# Resonant charge exchange over the barrier: notes in the margin

**1. What is being counted.** A singly charged ion passes an atom of the same element. One active electron, of binding energy $U>0$, belongs to the atom at first. It may end on the atom's own core or on the ion. The cross-section $\sigma_{cx}$ counts the second outcome:

$$\sigma_{cx}=\int_0^\infty 2\pi b\,P(b)\,db ,$$

where $b$ is the impact parameter and $P(b)$ the probability that the electron ends on the ion.

Conventions: energies are zero for an electron at rest far from both cores; $R$ is the separation of the cores; $\kappa=e^2/(4\pi\varepsilon_0)$, with $e$ the elementary charge.

Premises: each core acts on the active electron as a point charge $+e$; the atom is at rest; the ion moves on a straight line at constant speed $v$, so that $R(t)=\sqrt{b^2+v^2t^2}$ and the closest approach is $b$.

**2. The numbers used below.** The setting is a model metal vapour near a magnetron target, crossed by its own singly charged ions. The atomic mass is that of copper, 63.5 amu. The binding energy $U=$ 8 eV is assumed, so the cross-sections belong to the model and not to copper. The ions have a kinetic energy of 10 eV, the vapour density is $n=$ 10²⁰ m$^{-3}$, and the vapour layer is $L=$ 2 cm thick.

## An attempt that is wrong

**3. Wrong attempt: its final cross-section is too large by a factor of two.**

- (a) With the ion at distance $R$, the electron's energy is $-U-\kappa/R$.
- (b) The top of the barrier between the cores lies at $-4\kappa/R$.
- (c) The electron can pass when $-U-\kappa/R>-4\kappa/R$, that is, when $R<R_c=3\kappa/U$.
- (d) On a straight path the separation falls below $R_c$ if and only if $b<R_c$.
- (e) In each such collision the electron passes to the ion, so $P(b)=1$ for $b<R_c$ and $P(b)=0$ for $b>R_c$.
- (f) Hence $\sigma=\pi R_c^2$, which is 0.916 nm$^2$ in the model vapour.

## The symptom

**4. Count the electrons that stay.** The two cores are identical, and the barrier is as low for a return as for the first passage. The reasoning of line (e), "the passage is open, so the electron takes it", can therefore be applied to the way back. It then assigns the outcome "electron on its original core" the cross-section $\pi R_c^2$ as well.

The two outcomes exclude each other, and together they exhaust the collisions with $b<R_c$. Their cross-sections must add up to the area of the disc, $\pi R_c^2$. The attempt makes them add up to $2\pi R_c^2$. A disc cannot supply twice its own area, so one of the lines (a) to (f) is false.

## The faulty line

**5. It is line (e).** Lines (a) to (d) establish that a passage opens. Line (e) replaces "the electron can pass" by "the electron is on the other side at the end". An open passage works in both directions, and what counts is where the electron is when the passage closes again.

The area $\pi R_c^2$ is thus the right answer to another question: it is the cross-section for opening the passage. To turn it into a cross-section for charge exchange, it has to be weighted with the probability of the final outcome.

## The mended derivation

**6. Why the level is lowered by $\kappa/R$.** The isolated electron has energy $-U$ in the potential $-\kappa/r$. Its kinetic energy cannot be negative, so its motion is confined to

$$r\le r_t=\frac{\kappa}{U}.$$

Take the orbits to be spread evenly over all directions, and let this spherical distribution keep its shape while the ion approaches. Averaged over a sphere of radius $r<R$ around the atom's core, the electron's potential energy in the field of the ion is

$$\frac12\int_{-1}^{1}\frac{-\kappa\,du}{\sqrt{R^2+r^2-2Rru}}=-\frac{\kappa}{R},$$

whatever the value of $r$. Here $u$ is the cosine of the angle between the electron's position and the direction to the ion.

The energy of an electron in a slowly changing potential changes at the rate $\langle\partial V/\partial t\rangle$, averaged over the motion. For the unchanged spherical distribution this rate is $d(-\kappa/R)/dt$. Integration from infinite separation gives

$$E(R)=-U-\frac{\kappa}{R}\qquad(R>r_t).$$

**7. Why this shift is no attraction between atom and ion.** The two cores repel each other with energy $+\kappa/R$. Added to $E(R)$, this gives $-U$, independent of $R$: at this order the neutral atom exerts no force on the ion, in accord with the straight path.

The repulsion of the cores is nevertheless left out of the barrier condition. It has the same value wherever the electron is, so it raises the electron's level and the barrier top by the same amount. The shift $-\kappa/R$ must be kept, because it belongs to the electron's level while the barrier has its own value, derived next.

**8. Why the barrier top is at the midpoint.** Let $z$ be measured along the axis from the midpoint between the cores. On the axis between them,

$$V(z)=-\frac{\kappa}{R/2+z}-\frac{\kappa}{R/2-z}=-\frac{\kappa R}{R^2/4-z^2}.$$

The denominator is largest at $z=0$, so $V$ has its maximum there, $-4\kappa/R$.

A maximum along one line does not yet show that no lower way round exists. Every path from one core to the other crosses the midplane. At distance $\rho$ from the axis, the potential energy in that plane is

$$V(\rho)=-\frac{2\kappa}{\sqrt{R^2/4+\rho^2}}\ \ge\ -\frac{4\kappa}{R}.$$

No path gets across below $-4\kappa/R$, and the path along the axis needs no more than that. The midpoint is a saddle: the second derivative of $V$ is $-32\kappa/R^3$ along the axis and $+16\kappa/R^3$ in each of the two transverse directions. The three add up to zero, as Laplace's equation demands away from the cores.

**9. Where the 3 comes from.** The passage is open when the level lies above the saddle:

$$-U-\frac{\kappa}{R}>-\frac{4\kappa}{R}\quad\Longleftrightarrow\quad R<R_c=\frac{3\kappa}{U}=\frac{3e^2}{4\pi\varepsilon_0U}.$$

Of the 4 in the barrier, 1 is used up by the lowering of the level. Since $R_c=3r_t$, the condition $R>r_t$ of note 6 is met where the passage opens. In the model vapour $r_t=$ 0.180 nm and $R_c=$ 0.540 nm.

Leaving out the lowering of the level would give $4\kappa/U$ for the radius, and a cross-section too large by $16/9$. That is a different slip from the one in line (e), with a different factor.

**10. How long the passage is open.** Take as a premise that the passage stays open from the moment the separation falls to $R_c$ until it has grown to $R_c$ again. With $R(t)=\sqrt{b^2+v^2t^2}$, this lasts

$$\tau(b)=\frac{2\sqrt{R_c^2-b^2}}{v}\qquad(b<R_c).$$

The ions of the model have $v=$ 5.51 km/s, and a central passage keeps the way open for 196 fs.

**11. Why identical cores alone do not give one half.** The initial state is not symmetric: the electron starts on the atom. If the passage closed at once, the electron would still be there, however alike the cores are. Equal sharing needs a second ingredient, namely that the electron loses the memory of its starting point.

A simple model shows how this happens. While the passage is open, let the electron hop from either core to the other with the same constant probability per unit time, $w$. The probability $P$ of finding it on the ion then obeys

$$\frac{dP}{dt}=w(1-P)-wP,\qquad P(0)=0,$$

with the solution

$$P(t)=\tfrac12\left(1-e^{-2wt}\right).$$

The equality of the two hopping rates comes from the identity of the cores. The loss of memory comes from the exponential. Equal sharing, $P=1/2$, is the limit $w\tau\to\infty$.

**12. The same result by counting hops.** In this model the number of hops during $\tau$ has a Poisson distribution with mean $\mu=w\tau$. The electron ends on the ion if the number of hops is odd:

$$P=\sum_{j=0}^{\infty}e^{-\mu}\frac{\mu^{2j+1}}{(2j+1)!}=e^{-\mu}\sinh\mu=\tfrac12\left(1-e^{-2\mu}\right).$$

The probability of at least one hop is $1-e^{-\mu}$, which tends to 1 for large $\mu$. Line (e) of the wrong attempt has used this probability in place of the other. It has counted electrons that visited the ion, including those that went home again.

**13. From the probability to the cross-section.** With equal sharing, $P=1/2$ for $b<R_c$ and $P=0$ for $b>R_c$, so

$$\boxed{\;\sigma_{cx}=\int_0^{R_c}2\pi b\cdot\tfrac12\,db=\frac{\pi R_c^2}{2}=\frac{9\pi}{2}\left(\frac{e^2}{4\pi\varepsilon_0U}\right)^2\;}$$

In atomic units of length and energy, with $a_0$ the Bohr radius and $E_h$ the Hartree energy, $\kappa=a_0E_h$ and

$$\sigma_{cx}=\frac{9\pi}{2}\,a_0^2\left(\frac{E_h}{U}\right)^2 .$$

For the model vapour this is 0.458 nm$^2$. The symptom of note 4 has gone: the electrons that stay have the cross-section $\pi R_c^2/2$ too, and the sum is the area of the disc.

**14. What a finite hopping rate changes.** A grazing collision with $b$ close to $R_c$ opens the passage for a short time, so equal sharing cannot hold right up to the rim when $w$ is finite. The hopping model includes the rim. Put $x=b/R_c$ and $s=4wR_c/v$. Then $2w\tau=s\sqrt{1-x^2}$, and

$$\frac{\sigma}{\pi R_c^2}=\int_0^1x\left(1-e^{-s\sqrt{1-x^2}}\right)dx .$$

The substitution $y=\sqrt{1-x^2}$, with $x\,dx=-y\,dy$, turns the exponential part into $\int_0^1y\,e^{-sy}dy=[1-(1+s)e^{-s}]/s^2$. Hence

$$\sigma=\frac{\pi R_c^2}{2}\left\{1-\frac{2\left[1-(1+s)e^{-s}\right]}{s^2}\right\}.$$

Two limits check this formula:

- For $s\to\infty$ the braces tend to 1, and $\sigma\to\pi R_c^2/2$.
- For $s\to0$ the braces tend to $2s/3$, and $\sigma\to\frac{4\pi}{3}R_c^3\,w/v$. This is the volume in which hopping is possible, times the hopping rate, divided by the speed. In this limit a return hop is rarer than a first hop by one more power of $w$.

For every finite $s$ the integrand stays below $x$, so $\sigma<\pi R_c^2/2$. No hopping rate, however large, leads to the $\pi R_c^2$ of the wrong attempt.

How do the electrons that end on the ion part company with those that merely visit it as the hopping gets faster? The plot shows both cross-sections in units of $\pi R_c^2$ against $s$, with the visits weighted by the probability $1-e^{-\mu}$ of at least one hop from note 12. At small $s$ the two curves run together; at large $s$ the visits approach the full disc, while the exchanges level off at one half of it.

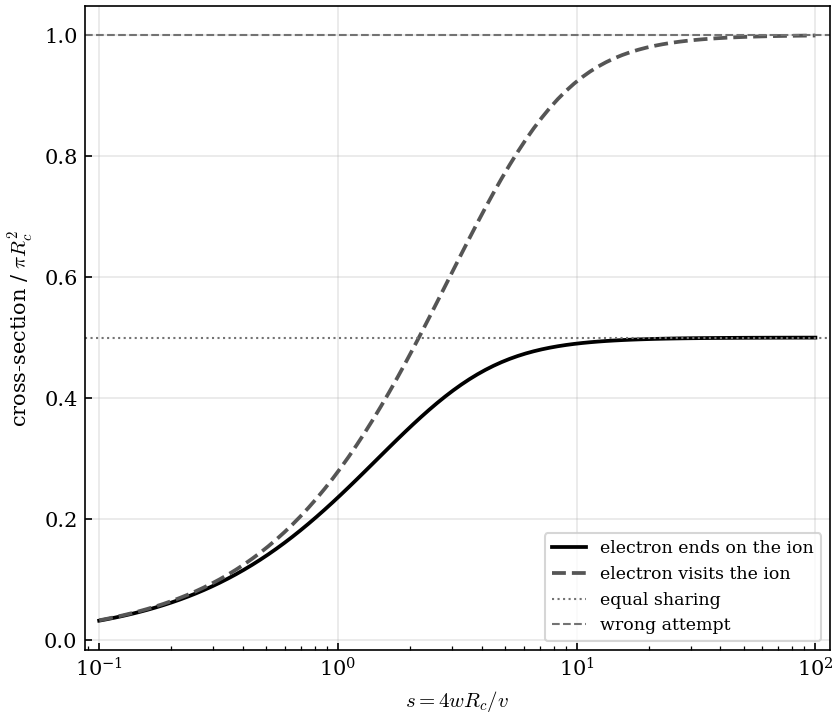

With an assumed rate $w=$ 10¹⁴ s$^{-1}$, the model ions have $s=$ 39.2. The finite rate lowers the cross-section by 0.13 per cent. The comparison below uses the equal-sharing value.

## The size of the error near the target

**15. What an exchange does to the ion flux.** The cores keep to their paths. After an exchange the fast particle is neutral, and the ion left behind is the atom that was at rest. Let fast ions enter the layer with flux $\Gamma_0$, and let charge exchange with atoms at rest be the one process that removes them. Then

$$\frac{d\Gamma}{dx}=-n\sigma_{cx}\Gamma,\qquad S=\frac{\Gamma(L)}{\Gamma_0}=e^{-n\sigma_{cx}L},$$

where $x$ is now the depth in the layer. The mean free path is $\lambda=1/(n\sigma_{cx})$. At the single speed $v$ the rate coefficient is $K=\sigma_{cx}v$.

| Quantity | With the factor one half | Without it (wrong) |
|---|---|---|
| Cross-section (nm$^2$) | 0.458 | 0.916 |
| Rate coefficient (m$^3$/s) | 2.52 × 10⁻¹⁵ | 5.05 × 10⁻¹⁵ |
| Mean free path (cm) | 2.18 | 1.09 |
| Fast ions that cross the layer, $S$ | 0.400 | 0.160 |
| Fast ions neutralised in the layer, $1-S$ | 0.600 | 0.840 |

**16. Why the error is not a factor of two in every row.** The cross-section and the rate coefficient are doubled, and the mean free path is halved. The surviving fraction is squared, because doubling $\sigma_{cx}$ doubles the exponent. The neutralised fraction becomes $1-S^2=(1-S)(1+S)$, so it is too large by the factor $1+S$, here 1.40.

This factor tends to 2 for a thin layer, where $S\to1$, and to 1 for a thick one, where $S\to0$. A thick layer therefore hides the slip in the number of neutralised ions, while the number of surviving fast ions shows it more strongly: that number is too small by the factor $S$.

**17. The slip in reverse.** Suppose a cross-section is given and the binding energy is sought. The mended formula yields $U=3\kappa\sqrt{\pi/(2\sigma_{cx})}$. The formula without the factor one half yields $3\kappa\sqrt{\pi/\sigma_{cx}}$, which is larger by $\sqrt2$. From the model's own cross-section of 0.458 nm$^2$ it would return 11.3 eV in place of the 8 eV that was put in.